\section*{The fin pair and the claim}

\textbf{Lecturer.} Take two identical parallel fins of height $H$ and width $w$, clamped at their feet in a rigid substrate and separated by a gap $d$ when unloaded. The coordinate $x$ runs upward from the foot. Nothing varies along the length of the fins, so forces, energies and volumes are counted per unit length. A liquid of surface tension $\gamma$ stands in the gap, and its contact angle $\theta$, measured through the liquid, lies in $0\le\theta<\pi/2$. The outer faces are dry and see gas at ambient pressure. Gravity is left out. Each fin deflects toward the other by $u(x)$, with tip displacement $\delta=u(H)$. The tip gap is $g=d-2\delta$, and a state is open when $g>0$.

The claim is that a static open state, with the meniscus at the tips and meeting the walls at the angle $\theta$, requires
\begin{equation}
H^4\le\frac{E'w^3d^2}{24\gamma\cos\theta},\qquad E'=\frac{E}{1-\nu^2}.
\label{claim}
\end{equation}
At equality each tip has moved by $d/4$. Here $E$ and $\nu$ are Young's modulus and Poisson's ratio of a fin that we take, for now, as homogeneous, isotropic and linearly elastic.

\textbf{Student.} The fin bends in a single plane. Why should Poisson's ratio appear?

\textbf{Lecturer.} Because we take the long fin to be in plane strain: it cannot stretch or shrink along its length $z$. Let $y$ be the distance from its midplane toward the gap. With $\epsilon_z=0$, and with $\sigma_y$ set to zero as in a thin plate, Hooke's law gives $\sigma_z=\nu\sigma_x$ and hence $\epsilon_x=(\sigma_x-\nu\sigma_z)/E=\sigma_x/E'$. If cross-sections stay plane and normal to the midplane and slopes are small, $\epsilon_x=-yu''$, where a prime on $u$ means $d/dx$. Integration across the width gives the bending moment $M=Du''$ and the elastic energy $Du''^2/2$ per unit height, with
\begin{equation}
D=\int_{-w/2}^{w/2}E'y^2\,dy=\frac{E'w^3}{12}.
\label{rigidity}
\end{equation}
Define the dimensionless load
\begin{equation}
\Lambda=\frac{2\gamma\cos\theta\,H^4}{Dd^2}=\frac{24\gamma\cos\theta\,H^4}{E'w^3d^2}.
\label{load}
\end{equation}
The claim then reads $\Lambda\le1$.

\section*{First route: balance of forces}

\textbf{Lecturer.} Let $p$ be the ambient pressure minus the pressure in the liquid. The meniscus has constant curvature, so its section is a circular arc. Treat the walls as vertical where it meets them. An arc of radius $r$ that spans the tip gap and meets both walls at the angle $\theta$ has $2r\cos\theta=g$, and the Young--Laplace law $p=\gamma/r$ gives
\begin{equation}
p=\frac{2\gamma\cos\theta}{d-2\delta}.
\label{laplace}
\end{equation}

\textbf{Student.} But the gap is wider lower down. Shouldn't the suction at height $x$ be set by the local gap $d-2u(x)$?

\textbf{Lecturer.} No. A liquid at rest without gravity has a uniform pressure, since a gradient would drive a flow. The meniscus fixes that pressure, and the meniscus is at the tips. Each fin therefore carries the same net load $p$ at every height, directed toward the gap. We leave out the direct pull of the contact line on the tip. The moment at height $x$ is then that of the pressure acting above it:
\begin{equation}
Du''=\int_x^H p\,(\xi-x)\,d\xi=\frac{p}{2}(H-x)^2.
\label{moment}
\end{equation}
Integrate twice with the clamp conditions $u(0)=u'(0)=0$:
\begin{equation}
u(x)=\frac{p\,x^2\,(6H^2-4Hx+x^2)}{24D}.
\end{equation}
The tip displacement and the tip slope $\phi=u'(H)$ are
\begin{equation}
\delta=\frac{pH^4}{8D},\qquad \phi=\frac{pH^3}{6D}=\frac{4\delta}{3H}.
\label{tip}
\end{equation}

\textbf{Student.} Now you have the pressure in terms of the deflection and the deflection in terms of the pressure. That looks circular.

\textbf{Lecturer.} They are two equations for two unknowns, and a static state has to satisfy both. Eliminating $p$ between (\ref{laplace}) and (\ref{tip}) gives
\begin{equation}
\delta\,(d-2\delta)=\frac{\gamma\cos\theta\,H^4}{4D}=\frac{\Lambda d^2}{8}.
\label{balance}
\end{equation}
Complete the square:
\begin{equation}
\left(\delta-\frac d4\right)^2=\frac{d^2}{16}(1-\Lambda),\qquad
\delta_\pm=\frac d4\left(1\pm\sqrt{1-\Lambda}\right).
\label{roots}
\end{equation}
A real displacement requires $\Lambda\le1$, which is (\ref{claim}). For $0<\Lambda<1$ both roots lie between $0$ and $d/2$, so both are open states. At $\Lambda=1$ they merge at $\delta=d/4$, and for $\Lambda>1$ there is no solution. This loss of the solution is the snap-in limit.

\textbf{Student.} At $\delta=d/4$ half of the gap is still there. The tips touch at $d/2$. Why not compute the pressure for the gap $d$ and ask when the deflection reaches $d/2$?

\textbf{Lecturer.} That would give $\delta=\Lambda d/8$ and contact at $\Lambda=4$, a height too large by the factor $4^{1/4}=\sqrt2$. It omits the growth of the suction as the gap narrows. Call $p_e=8D\delta/H^4$ the pressure needed to hold the tip at $\delta$, and call $p_c$ the pressure (\ref{laplace}) that the meniscus supplies. Their difference is
\begin{equation}
p_e-p_c=\frac{8D}{H^4g}\left[\delta\,(d-2\delta)-\frac{\Lambda d^2}{8}\right].
\end{equation}
It is positive between the two roots and negative outside them. Just beyond $\delta_-$ the fin can resist more than the meniscus supplies, so that root is restoring under this pressure law. Beyond $\delta_+$ the meniscus wins all the way to contact. At $\Lambda=1$ the straight line $p_e(\delta)$ is tangent to the curve $p_c(\delta)$, and the suction there is $4\gamma\cos\theta/d$, twice its value for straight fins. For $\Lambda>1$ the supply exceeds the resistance at every displacement.

\section*{Second route: energy at fixed liquid volume}

\textbf{Student.} You put in the pressure law by hand, and the whole result hangs on it. Can you do without it?

\textbf{Lecturer.} Yes. We set aside both the Young--Laplace law and the balance of moments. Let the liquid be incompressible, with volume $V$, and let it fill the gap to a height $h\le H$ that is free to vary. By Young's relation, wetting a unit area of wall changes the free energy by $-\gamma\cos\theta$. We treat the energy of the meniscus itself as a constant and count the volume as if the meniscus were flat. For the two fins together,
\begin{equation}
F=D\int_0^H u''^2\,dx-2\gamma\cos\theta\,h,
\label{energy}
\end{equation}
subject to
\begin{equation}
V=hd-2A,\qquad A=\int_0^h u\,dx.
\label{volume}
\end{equation}
Here $A$ is the area swept by the wetted part of one fin. At fixed $V$ the liquid can climb and wet more wall by drawing the fins together, and it pays for this in bending energy.

\textbf{Student.} So now you guess a shape for $u$, and the numerical factor depends on your guess.

\textbf{Lecturer.} We can find the best shape among all clamped shapes. Fix $h$, which fixes $A$. Integrate twice by parts, using $u(0)=u'(0)=0$:
\begin{equation}
A=\frac12\int_0^h(h-x)^2\,u''\,dx.
\label{area}
\end{equation}
The Cauchy--Schwarz inequality then gives
\begin{equation}
A^2\le\int_0^h\frac{(h-x)^4}{4}\,dx\int_0^h u''^2\,dx=\frac{h^5}{20}\int_0^h u''^2\,dx.
\end{equation}
Equality holds when $u''=c\,(h-x)^2$ on the wetted part, with $c$ a constant. Curvature above $h$ costs energy without changing $A$, so the dry part is straight. The bending energy is strictly convex in $u''$ and the constraint is linear, so this minimum is the sole stationary shape. For it, $A=ch^5/10$, $u(h)=ch^4/4$ and $u'(h)=ch^3/3$, whence
\begin{equation}
u(h)=\frac{5A}{2h},\qquad u'(h)=\frac{4u(h)}{3h}.
\label{shape}
\end{equation}
The least bending energy of the pair is $20DA^2/h^5$. With $A=(hd-V)/2$ the free energy becomes a function of the single variable $h$:
\begin{equation}
F(h)=\frac{5D\,(hd-V)^2}{h^5}-2\gamma\cos\theta\,h.
\label{reduced}
\end{equation}

\textbf{Student.} I see no tip gap in that, and no sign of a limit.

\textbf{Lecturer.} Differentiate at fixed $V$, and afterwards write the result with the fraction $s$ by which the wetted slot has been squeezed:
\begin{equation}
s=\frac{2A}{hd}=1-\frac{V}{hd},\qquad u(h)=\frac54\,sd.
\label{squeeze}
\end{equation}
The derivative is
\begin{equation}
\frac{\partial F}{\partial h}=\frac{Dd^2}{h^4}\left(10s-25s^2\right)-2\gamma\cos\theta.
\label{slope}
\end{equation}
The first term is the elastic cost of raising the meniscus. Its part $10s$ comes from the extra area that the fins must sweep. Its part $-25s^2$ comes from the factor $h^{-5}$: a longer wetted span sweeps a given area more cheaply. Since $10s-25s^2=1-(1-5s)^2$, this cost has a ceiling. With the meniscus at the tips,
\begin{equation}
\left.\frac{\partial F}{\partial h}\right|_{h=H}=\frac{Dd^2}{H^4}\left[1-\Lambda-(1-5s)^2\right].
\label{top}
\end{equation}
A meniscus at Young's angle is in balance against sliding along the wall, so this derivative must vanish. That happens at
\begin{equation}
s_\pm=\frac15\left(1\pm\sqrt{1-\Lambda}\right),
\end{equation}
which requires $\Lambda\le1$. For a larger load, no liquid volume lets the elastic cost match the gain from wetting. At the limit $s=1/5$, and (\ref{squeeze}) gives $\delta=d/4$. Below the limit, $5s_\pm d/4$ reproduces both roots in (\ref{roots}).

\textbf{Student.} Are you sure the pressure law was not hidden in there?

\textbf{Lecturer.} It comes out as a consequence. The suction is the work needed to withdraw a unit volume,
\begin{equation}
p=-\left.\frac{\partial F}{\partial V}\right|_h=\frac{10Dd\,s}{h^4}.
\label{suction}
\end{equation}
The gap at the meniscus is $d-2u(h)=d\,(1-5s/2)$. Multiply the two and compare with (\ref{slope}):
\begin{equation}
p\,[d-2u(h)]=2\gamma\cos\theta+\frac{\partial F}{\partial h}.
\label{link}
\end{equation}
Where $F$ is stationary and $h=H$, this is (\ref{laplace}). The energy route thus derives that the gap at the meniscus sets the pressure.

\section*{What each route assumes}

\textbf{Student.} Then the agreement proves that real fins obey the formula?

\textbf{Lecturer.} It checks the formula within the premises that the routes share. Both use the rigidity (\ref{rigidity}), and so linear elasticity, plane strain, small slopes and no shear strain. Both take a rigid clamp and identical, initially straight fins without built-in stress, which deflect as mirror images. Both take dry outer faces, which is what makes the pair isolated: the suction in the gap is the whole net load. Both take uniform $\gamma$ and $\theta$, and leave out gravity, flow, inertia and any direct force between the walls.

The force route adds the Young--Laplace law for a meniscus placed at the tips. It treats the walls as vertical at the contact line and omits the pull of that line. It uses no solid surface energies, so its $\theta$ may be any prescribed angle, a receding angle for example. It has no equation for the liquid volume, so it does not say how a state is reached.

The energy route adds incompressibility and reversible wetting, so its $\theta$ is Young's angle. It omits changes in the energy of the meniscus and the volume of its curved cap. In return it needs no pressure law and no prescribed position of the meniscus, and it follows the pair as the volume changes.

\textbf{Student.} Then I object to the word snap. If the liquid is incompressible, the fins cannot rush together. Where would the liquid go?

\textbf{Lecturer.} At fixed $V$ and $h=H$, the value of $s$ is indeed fixed, and there is no runaway. To see what the limit means at controlled volume, withdraw liquid slowly from $V=Hd$. Assume that the upper edges of the fins stop the liquid from spreading, so that $h\le H$, and that the meniscus otherwise moves so as to lower $F$.

At the start $s=0$, and (\ref{top}) is negative. The liquid would climb if it could, so the meniscus stays pinned at the edges while $s$ grows. By (\ref{link}), $pg<2\gamma\cos\theta$ in these states: the meniscus is flatter than one at the angle $\theta$. They are open states held by the imposed volume, and this is why the claim specifies the angle.

If $\Lambda>1$, the derivative (\ref{top}) stays negative for every $s$. The meniscus never leaves the edges, and the tips are drawn in until they touch at $s=2/5$. If $\Lambda<1$, the derivative reaches zero at $s_-$, and the meniscus then leaves the edges with the gap still open.

\textbf{Student.} It might close later. Once the meniscus is lower, the dry part of each fin still leans inward.

\textbf{Lecturer.} Put $\eta=h/H$ and keep $\Lambda<1$. At $s=1/5$ the derivative (\ref{slope}) is positive for every $h\le H$, so the meniscus would move down, and moving down at fixed $V$ lowers $s$. The pair therefore stays below $s=1/5$, and its equilibria lie on the lower root, with $\Lambda$ replaced by $\Lambda\eta^4$:
\begin{equation}
u(h)=\frac d4\left(1-\sqrt{1-\Lambda\eta^4}\right)\le\frac d4\,\eta^4.
\end{equation}
The bound uses $1-\sqrt{1-a}\le a$ for $0\le a\le1$. Add the straight dry part, with the slope from (\ref{shape}):
\begin{equation}
\delta=u(h)+(H-h)\,u'(h)=u(h)\,\frac{4-\eta}{3\eta}\le\frac d4\,\frac{\eta^3(4-\eta)}{3}.
\end{equation}
The last fraction has the derivative $4\eta^2(1-\eta/3)\ge0$ for $0\le\eta\le1$ and equals one at $\eta=1$. So $\delta\le d/4$ in all the later equilibria, and the tips stay apart.

\textbf{Student.} You still dropped the tilt of the walls and the pull of the contact line. What do they do to the limit?

\textbf{Lecturer.} Restore those two terms in the force route, to first order in $d/H$ at fixed $\theta$. Walls that lean inward by $\phi$ replace $\cos\theta$ in (\ref{laplace}) by $\cos(\theta-\phi)\simeq\cos\theta\,(1+\phi\tan\theta)$. The contact line pulls each tip inward with the force $\gamma\sin\theta$. This adds the moment $\gamma\sin\theta\,(H-x)$ and hence the tip displacement $\gamma\sin\theta\,H^3/(3D)$. With $\phi$ from (\ref{tip}), the balance (\ref{balance}) becomes
\begin{equation}
\delta\,(d-2\delta)=\frac{\Lambda d^2}{8}\left[1+\frac{4(\delta+g)}{3H}\tan\theta\right].
\end{equation}
The left side is stationary at $\delta=d/4$, so to first order we may evaluate the bracket there, where $\delta+g=3d/4$. The largest load is then
\begin{equation}
\Lambda_{\max}\simeq1-\frac dH\tan\theta.
\label{shift}
\end{equation}
For $\theta>0$ both terms lower the limit at this order. Leaving them out presupposes $d/H\ll1$ and $(d/H)\tan\theta\ll1$.

\section*{Superlattice fins}

\textbf{Student.} My fins are superlattices, 100 nm high and 15 nm wide, with layers stacked along the height. They have no single modulus. Does the quarter of the gap survive?

\textbf{Lecturer.} It does, if we assume that each cross-section bends with the rigidity of its own layer, $D(x)=E'(x)w^3/12$. The moment in (\ref{moment}) is unchanged, and the force route gives
\begin{equation}
\delta=\int_0^H(H-x)\,u''\,dx=\frac{pJ}{2},\qquad J=\int_0^H\frac{(H-x)^3}{D(x)}\,dx.
\end{equation}
Thus $\delta(d-2\delta)=\gamma\cos\theta\,J$. The left side still peaks at $\delta=d/4$, and the condition is $8\gamma\cos\theta\,J\le d^2$.

In the energy route, apply the Cauchy--Schwarz inequality to (\ref{area}) with the weight $D(x)$. The least bending energy of the pair is $A^2/C$, where
\begin{equation}
C(h)=\int_0^h\frac{(h-x)^4}{4D(x)}\,dx.
\end{equation}
At $h=H$ we have $dC/dh=J$, so the elastic cost of raising the meniscus is $(A/C)\,d-(A/C)^2J$. Its ceiling is $d^2/(4J)$, and requiring this to reach $2\gamma\cos\theta$ gives the same condition. So (\ref{claim}) holds with $E'$ replaced by the weighted mean
\begin{equation}
\frac{1}{E'_{\rm eff}}=\frac{4}{H^4}\int_0^H\frac{(H-x)^3}{E'(x)}\,dx.
\label{effective}
\end{equation}
The weight grows as the cube of the distance from the tip, so a layer near the foot counts more than an equal layer higher up.

\textbf{Student.} Then how close can I put my fins?

\textbf{Lecturer.} Take a model stack with assumed parameters: ten layers, each 10 nm thick, with Young's moduli alternating between 140 GPa and 110 GPa, the stiffer at the foot, and $\nu$ equal to 0.25 in both. Assume a liquid with a surface tension of 0.07 N/m and a contact angle of 20 degrees. The numbers that follow belong to this model.

A layer between $x_1$ and $x_2$ has the weight $(1-x_1/H)^4-(1-x_2/H)^4$ in (\ref{effective}). The five stiff layers together have the weight 0.5995, and $E'_{\rm eff}$ is 135 GPa. Solved for the gap, the limit is
\begin{equation}
d\ge d_c=\sqrt{\frac{24\gamma\cos\theta\,H^4}{E'_{\rm eff}\,w^3}},
\end{equation}
and $d_c$ is 18.6 nm. At that gap each tip has moved by 4.66 nm under a suction of 14.1 MPa. With the softer layer at the foot, the limiting gap rises to 19.1 nm. For homogeneous fins of modulus $E'_{\rm eff}$ at the gap $d_c$, the two terms in (\ref{shift}) would lower the largest load by 6.8 percent.

\textbf{Student.} And on either side of that gap, with the stiff layer at the foot?

\textbf{Lecturer.} The load is $\Lambda=(d_c/d)^2$. For an assumed gap of 25 nm it is 0.556, below one. The meniscus leaves the edges when each tip has moved by 2.08 nm, at a suction of 6.32 MPa. For an assumed gap of 15 nm the load is 1.54, above one. No open state with the meniscus at the tips and at the angle $\theta$ exists, and withdrawing the liquid brings the tips into contact.

The straight line of the elastic resistance $p_e$ cuts the curve of the suction $p_c$ twice for the gap of 25 nm, touches it at $\delta=d/4$ for $d_c$, and stays below it for 15 nm. Both pressures are plotted against $\delta/d$ for the model stack with the stiff layer at the foot, with the meniscus at the tips and at the angle $\theta$. In units of $2\gamma\cos\theta/d$ the suction is the same curve for every gap, while the line has the slope $8/\Lambda$ and so flattens as the fins are placed closer.

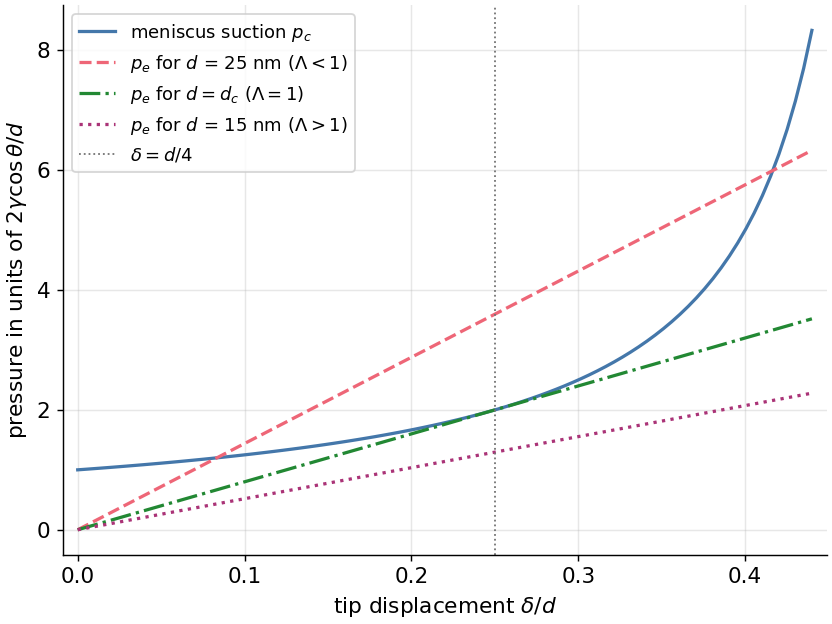

